# Orbital-energy sum and total energy as H₃⁺ opens

## What the sum misses

In Hartree–Fock theory each orbital energy $\varepsilon_i$ includes the repulsion from the other electrons. The sum $S=\sum_i n_i\varepsilon_i$, with occupations $n_i$, therefore counts the electron repulsion $V_{ee}$ twice and omits the nuclear repulsion $V_{nn}$:

$$E=S+D,\qquad D=V_{nn}-V_{ee}.$$

A Walsh argument equates changes of $E$ with changes of $S$, which requires constant $D$ along the distortion.

Assume a closed-shell determinant and one real spherical orbital per atom. Take the Coulomb integrals of non-overlapping clouds: $U$ on one atom and $k/R_{AB}$ between two, with $k=e^2/4\pi\varepsilon_0$. With nuclear charges $Z_A$, spin-summed density matrix $P$ and populations $N_A=P_{AA}$, the direct and exchange terms give

$$D=\sum_{A<B}\frac{k\,(Z_AZ_B-N_AN_B+P_{AB}^2/2)}{R_{AB}}-\frac U4\sum_AN_A^2 .$$

**Predict:** does neutrality remove the $1/R$ term?

It does if the atoms share no orbital, $P_{AB}=0$. Ions can leave a term without sharing: H⁺H⁻ gives $k/R$. Exchange leaves one even in neutral H₂, where $N_A=N_B=P_{AB}=1$ gives $k/2R$.

## The opening model

Hold two bonds of H₃⁺ at length $R$ and open their angle $\theta$ from $\pi/3$ to $\pi$. Define $v=k/R$ and $w=v/[2\sin(\theta/2)]$. Keep hopping elements as independent parameters: $-t<0$ along the bonds and $-t'$ between the ends, with $t'=t$ in the triangle and $t'=0$ in the line.

Both electrons occupy a nodeless orbital having the molecule's symmetry, with weight $x$ on the apex and $(1-x)/2$ on each end. Measured from the atomic level, its one-electron energy is

$$h=-2vx-(v+w)(1-x)-2t\sqrt{2x(1-x)}-t'(1-x).$$

Then $E=2h+V_{ee}+V_{nn}$, with $V_{nn}=2v+w$ and

$$V_{ee}=Ux^2+2vx(1-x)+\tfrac12(U+w)(1-x)^2 .$$

The triangle has $x=1/3$. For the line put $\delta=x-1/3$ and $K=3U-7v/2$. Subtracting triangle from line gives

$$\Delta E=4t-4t\sqrt{2x(1-x)}+\frac v{18}-\frac{2v\delta}3+\frac{K\delta^2}2,$$

$$\Delta D=-\frac{7v}{18}-\frac{v\delta}3-\frac{K\delta^2}2 .$$

Minimising $\Delta E$ fixes the charge shift:

$$K\delta-\frac{2v}3=t\,g(x),\qquad g(x)=\frac{2\sqrt2\,(1-2x)}{\sqrt{x(1-x)}}.$$

**Predict:** how many parameters control $\rho=\Delta S/\Delta E$, and what sign has the error?

Three energies leave two ratios, $t/v$ and $K/v$. A charge confined within radius $R/2$ has least self-repulsion on the surface (Thomson's theorem), so $U\ge2v$ and $K\ge5v/2$. Non-overlap thus excludes the regime $v\gg K$.

Since $g$ decreases monotonically and $g(1/3)=2$, there is one root, with $\delta>0$. Hence $\Delta D<0$: the orbital sum overestimates the opening energy.

## Limits

**Predict:** does strong hopping remove the error?

**Large $t$.** Linearising $g$ about its zero at $x=1/2$ gives

$$\delta\simeq\frac16-\frac{K-4v}{6(K+8\sqrt2\,t)}.$$

Hopping takes control of the populations near $t=K/(8\sqrt2)$, where the two stiffnesses in the denominator match. Far above this,

$$\Delta D\simeq-\frac{4v}9-\frac K{72}+\frac{(K+2v)(K-4v)}{288\sqrt2\,t}.$$

The absolute error stays finite, while $\Delta E$ grows as $(4-2\sqrt2)t$, so $\rho\to1$.

**Small $t$.** The root starts at $x_0=\frac13+\frac{2v}{3K}$ and moves by $t\,g(x_0)/K$. There $\partial\Delta D/\partial\delta=-v$, so

$$\Delta D\simeq-\frac{7v}{18}-\frac{4v^2}{9K}-\frac{vt}{K}g(x_0).$$

**Small $v$.** At fixed $K$ and $t$, let $\delta_*$ be the root for $v=0$. It moves by $2v/[3(K-tg')]$, with the derivative $g'$ taken at that root:

$$\Delta D\simeq-\frac{K\delta_*^2}2-v\left[\frac7{18}+\frac{\delta_*}3+\frac{2K\delta_*}{3(K-tg')}\right].$$

Charge redistribution leaves an error even without intersite repulsion.

**Large $K$.** For $K\gg t,v$ the shift is $\delta\simeq(2t+2v/3)/K$, giving

$$\Delta D\simeq-\frac{7v}{18}-\frac{2(3t+v)(3t+2v)}{9K},\qquad \Delta E\simeq\frac{4t}3+\frac v{18}-\frac{2(3t+v)^2}{9K}.$$

**Predict:** if $t$ decays exponentially with $R$, does stretching rescue the orbital sum?

As $K\to\infty$,

$$\rho\to\frac{24t+8v}{24t+v}.$$

This is $1+7v/24t$ for $t\gg v$ and $8-168t/v$ for $t\ll v$. The crossover, where the error equals $\Delta E$ and $\rho=2$, lies at $t=v/4$. Stretching sends both $t/v$ and $v/K$ to zero. The error decays as $7k/18R$, but $\rho\simeq8+36v/K$ tends to 8.

**Angle.** For $U\to\infty$ the on-site repulsion pins $x=1/3$ at every angle, so

$$D(\theta)-D(\pi/3)=\frac{7v}9\left[\frac1{2\sin(\theta/2)}-1\right].$$

For small $\eta$ this is $(7v/9)(-\sqrt3\,\eta/2+7\eta^2/8)$ at $\theta=\pi/3+\eta$, and $-7v/18+7v\eta^2/144$ at $\theta=\pi-\eta$. Half the error has accumulated when $\sin(\theta/2)=2/3$, at 83.6°.

## Numbers

Assume $U=$ 20 eV and $t=t_0e^{-(R-R_0)/\lambda}$, with assumed $t_0=$ 2 eV, $R_0=$ 2 Å and $\lambda=$ 1 Å. Solving for $\delta$ without expansion gives these model values, with energies in eV:

| $R$ (Å) | $t/v$ | $K/v$ | $\delta$ | $\Delta S$ | $\Delta D$ | $\Delta E$ | $\rho$ |
|---|---|---|---|---|---|---|---|
| 2 | 0.278 | 4.83 | 0.149 | 5.96 | −3.55 | 2.42 | 2.47 |
| 4 | 0.0752 | 13.2 | 0.0578 | 2.02 | −1.55 | 0.476 | 4.25 |
| 10 | 4.66 × 10⁻⁴ | 38.2 | 0.0175 | 0.649 | −0.577 | 0.0725 | 8.96 |

**Predict:** what hopping would bring the first row to $\rho=2$?

The large-$K$ estimate is $v/4=$ 1.80 eV; solving $\Delta E=-\Delta D$ at the row's finite $K$ gives 2.98 eV. In all three rows the orbital sum correctly places the triangle below the line, but its error exceeds the opening energy itself.

Solving for $\delta$ at every hopping traces the whole crossover: the plot shows $\rho$ against $t/v$ with $K/v$ held at 4.83, 13.2 and 38.2, and marks the three table rows as points. All curves approach 1 for strong hopping, but at finite $K$ they lie above the $K\to\infty$ limit and cross $\rho=2$ beyond $t=v/4$. For weak hopping they level off at a plateau that falls towards 8 as $K/v$ grows.

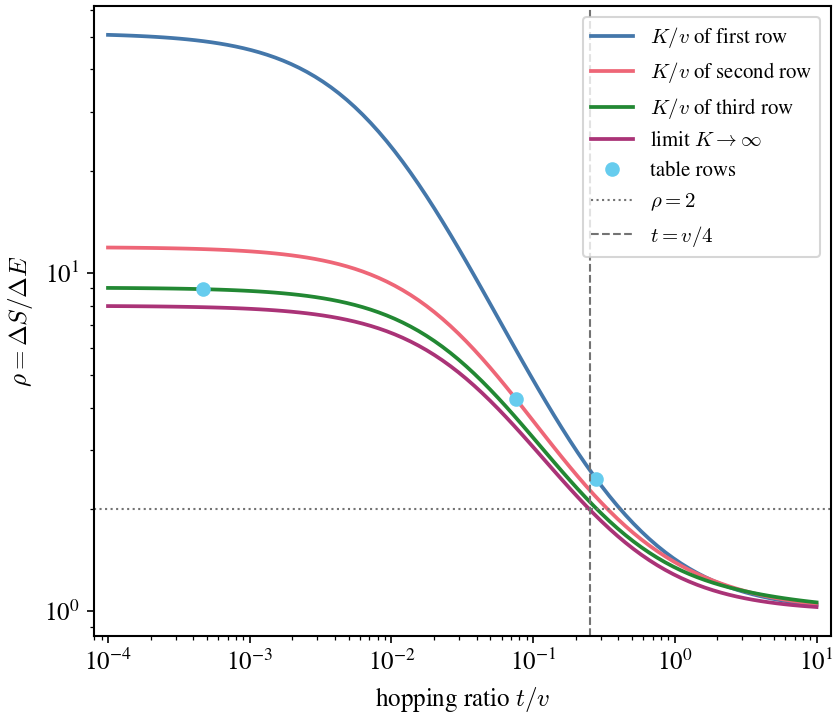

